# The unfilled ring around a particle: an inverse problem

A particle caught between an imprint template and a wafer holds the two apart over a ring, in which the template makes no contact. From readings of the gap you will infer the radius of the ring, the height of the particle and the stiffness of the template. Stop at each prompt and answer it before reading on.

## Data and model

A nickel shim of thickness $h$ = (100 ± 1) µm is pressed onto a wafer by a uniform pressure $p$ = (1.00 ± 0.01) MPa. The gap $w$ is read at three distances $r$ from the particle. All values are made for the exercise and rounded as data are.

| Reading $i$ | $r_i$ (mm) | $w_i$ (µm) | Use |
|---|---|---|---|
| 1 | 0.30 | 3.81 | inversion |
| 2 | 0.90 | 0.84 | inversion |
| 3 | 0.60 | 2.13 | check |

Each gap has an uncertainty $\sigma_w$ = 0.02 µm. Uncertainties are standard deviations of independent errors, and the radii are taken as error-free.

The results rest on three premises.

- The shim is a homogeneous, isotropic, linearly elastic thin (Kirchhoff) plate that bends without stretching. Its bending stiffness is $D=E'h^3/12$, where $E'=E/(1-\nu^2)$ combines Young's modulus and Poisson's ratio.
- The wafer is rigid and flat. It can push on the plate but cannot pull, and nothing in the gap carries load apart from the particle.
- The particle is a point support. It exerts an upward force $F$ and holds the plate at height $\delta$ under load. Beyond a radius $a$ the plate lies flat on the wafer.

## Step 1: the shape of the gap

Count $w$ upward, and let $\nabla^2w=(rw')'/r$, with primes on $w$ denoting derivatives in $r$. The vertical forces on a disc of radius $r<a$ balance when

$$2\pi rD\,\frac{d}{dr}\nabla^2w=F-\pi pr^2 .$$

Integrate three times. A finite height at the centre and a smooth landing, $w(a)=w'(a)=0$, fix the three constants:

$$w=\frac{F}{16\pi D}\left(a^2-r^2+2r^2\ln\frac ra\right)-\frac{p\,(a^2-r^2)^2}{64D}.$$

> **Predict.** The radius $a$ is still free. What further condition holds there, and what share of the load $\pi pa^2$ does the particle carry?

The flat part of the plate has no bending moment, and a wafer that cannot pull cannot apply a couple along the edge. The radial moment therefore vanishes at $r=a$. Since $w'(a)=0$, this means

$$w''(a)=\frac{F}{4\pi D}-\frac{pa^2}{8D}=0,\qquad F=\frac{\pi pa^2}{2}.$$

The particle carries half the load. The wafer carries the other half as a line force $pa/4$ per unit length of the edge, which is a push, as required. Inserting $F$ and writing $\rho=r/a$ gives

$$w=\delta\,f(\rho),\qquad f(\rho)=1-\rho^4+4\rho^2\ln\rho,\qquad \delta=\frac{pa^4}{64D}.$$

The plate thus loses contact out to

$$\boxed{a=\left(\frac{64D\delta}{p}\right)^{1/4}}$$

With $u=-2\ln\rho$, the shape becomes $f=2e^{-u}(\sinh u-u)$. This is positive for $u>0$, so the plate clears the wafer throughout the ring.

## Step 2: what the data can determine

> **Predict.** Would measuring $a$ at many pressures, with $\delta$ fixed, give $D$ and $\delta$ separately?

It would not, because each measurement returns the same product $D\delta=pa^4/64$. Gap readings separate the factors. In the ratio of two of them $\delta$ cancels:

$$\frac{w_2}{w_1}=\frac{f(r_2/a)}{f(r_1/a)}.$$

> **Predict.** Can two different radii $a$ give the same ratio?

Define the logarithmic steepness of the profile,

$$s=-\frac{d\ln f}{d\ln\rho}=\frac{2(\cosh u-1)}{\sinh u-u}-2 .$$

Its derivative is

$$\frac{ds}{du}=\frac{4\sinh u\,[\tanh(u/2)-u/2]}{(\sinh u-u)^2}<0 ,$$

because $\tanh(u/2)<u/2$ for $u>0$. As $u$ falls outward, $s$ grows outward. Writing $s_i$ for its value at $r_i/a$, we have

$$\frac{d\ln(w_2/w_1)}{d\ln a}=s_2-s_1>0 .$$

The ratio rises steadily from 0 at $a=r_2$ towards 1 as $a\to\infty$. Each ratio between these limits therefore belongs to one radius $a>r_2$.

## Step 3: the inversion

The measured ratio is 0.220. Solving the ratio equation numerically gives $a$ = 1.590 mm, and then $f(r_1/a)$ = 0.761. The other two parameters follow in turn:

- $\delta=w_1/f(r_1/a)$ = 5.01 µm,
- $D=pa^4/(64\delta)$ = 0.0199 N m.

The steepnesses at the two readings are $s_1$ = 0.444 and $s_2$ = 3.50.

## Step 4: how the errors carry through

> **Predict.** Which of $a$, $\delta$ and $D$ has the largest relative error, and which reading contributes most to it?

Let $\varepsilon_i=dw_i/w_i$ be the relative error of a reading. To first order, $w_i=\delta f(r_i/a)$ gives

$$\varepsilon_i=d\ln\delta+s_i\,d\ln a .$$

Solve the pair of equations for $i=1,2$:

$$d\ln a=\frac{\varepsilon_2-\varepsilon_1}{s_2-s_1},\qquad d\ln\delta=\frac{s_2\varepsilon_1-s_1\varepsilon_2}{s_2-s_1}.$$

The errors of $a$ and $\delta$ come from the same readings and are correlated. Substitute them into $d\ln D=d\ln p+4\,d\ln a-d\ln\delta$ before squaring anything:

$$d\ln D=d\ln p+\frac{(4+s_1)\,\varepsilon_2-(4+s_2)\,\varepsilon_1}{s_2-s_1}.$$

The remaining errors are independent, so their contributions add in quadrature, with $\sigma_w/w_i$ as the standard deviation of $\varepsilon_i$. The table gives their magnitudes in percent.

| Parameter | From $w_1$ | From $w_2$ | From $p$ | Total |
|---|---|---|---|---|
| $a$ | 0.17 | 0.78 | 0 | 0.80 |
| $\delta$ | 0.60 | 0.35 | 0 | 0.69 |
| $D$ | 1.29 | 3.46 | 1.00 | 3.83 |

The stiffness is the least certain parameter, and the outer reading contributes most to its error. The results are

- $a$ = (1.590 ± 0.013) mm,
- $\delta$ = (5.01 ± 0.03) µm,
- $D$ = (0.0199 ± 0.0008) N m.

The formulas also cover a shared calibration error, $\varepsilon_1=\varepsilon_2=\varepsilon$. It leaves $a$ unchanged and shifts $\ln\delta$ by $\varepsilon$ and $\ln D$ by $-\varepsilon$.

> **Predict.** Could you have found $a$ more simply, by locating the place where the gap drops to $\sigma_w$?

Height, slope and curvature all vanish at the edge, and the gap opens as $f\simeq\tfrac83(1-\rho)^3$. Solving $\delta f(\rho)=\sigma_w$ with the full profile gives $\rho$ = 0.883. With $\delta$ held at 5.01 µm, taking that place for the edge would make $D$ too small by the fraction $1-\rho^4$ = 39 %, more than five times its random error.

## Step 5: checking and interpreting the result

> **Predict.** Reading 3 has not been used. What should it be, and how large a mismatch do the errors allow?

The model gives $\hat w_3=\delta f(r_3/a)$ = 2.124 µm. By Step 4 its relative error is

$$d\ln\hat w_3=\frac{(s_2-s_3)\,\varepsilon_1+(s_3-s_1)\,\varepsilon_2}{s_2-s_1},$$

with $s_3$ = 1.47. Including the error of reading 3 itself, the difference $w_3-\hat w_3$ has a standard deviation of 0.027 µm. The actual difference, 0.006 µm, lies within it.

The distance $r$ from the particle is varied in the plot, which shows the gap $w=\delta f(r/a)$ for the inferred $a$ = 1.590 mm and $\delta$ = 5.01 µm. The curve is fixed by readings 1 and 2 alone, yet it also meets reading 3 within the error. It lands so gently that the gap has already dropped to $\sigma_w$ at $r$ = 1.40 mm, well inside the true edge.

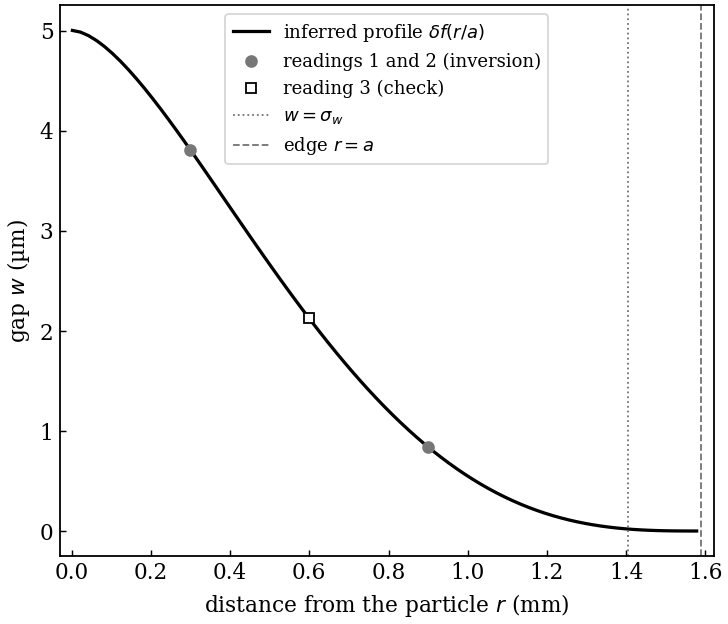

> **Predict.** Does the inferred stiffness suit nickel?

The plate modulus is $E'=12D/h^3$, so $d\ln E'=d\ln D-3\,d\ln h$. Adding the thickness error in quadrature gives $E'$ = (239 ± 12) GPa.

The compiled room-temperature elastic constants of nickel (Blaschke) are $C_{11}$ = 248.1 GPa, $C_{12}$ = 154.9 GPa and $C_{44}$ = 124.2 GPa. Assume that the shim consists of fine, randomly oriented grains. Its bulk modulus is then $B=(C_{11}+2C_{12})/3$, and its shear modulus $G$ lies between the Reuss and Voigt bounds,

$$G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},\qquad G_V=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

For an isotropic solid $E'=G+9BG/(3B+4G)$, which increases with $G$. The bounds therefore confine $E'$ between 220 and 261 GPa. The inferred value lies inside this interval together with its error bar.

> **Predict.** Is $\delta$ also the size of the particle before pressing?

The support carries $F=\pi pa^2/2$ = 4.0 N. Spread over a disc of diameter $\delta$, this would be a mean stress of 202 GPa. That exceeds $G_V$ = 93 GPa, so small-strain elasticity could not describe the contact with so narrow a particle. The inferred $\delta$ is the loaded height of the model's point support, and the readings leave the unloaded size of the particle undetermined.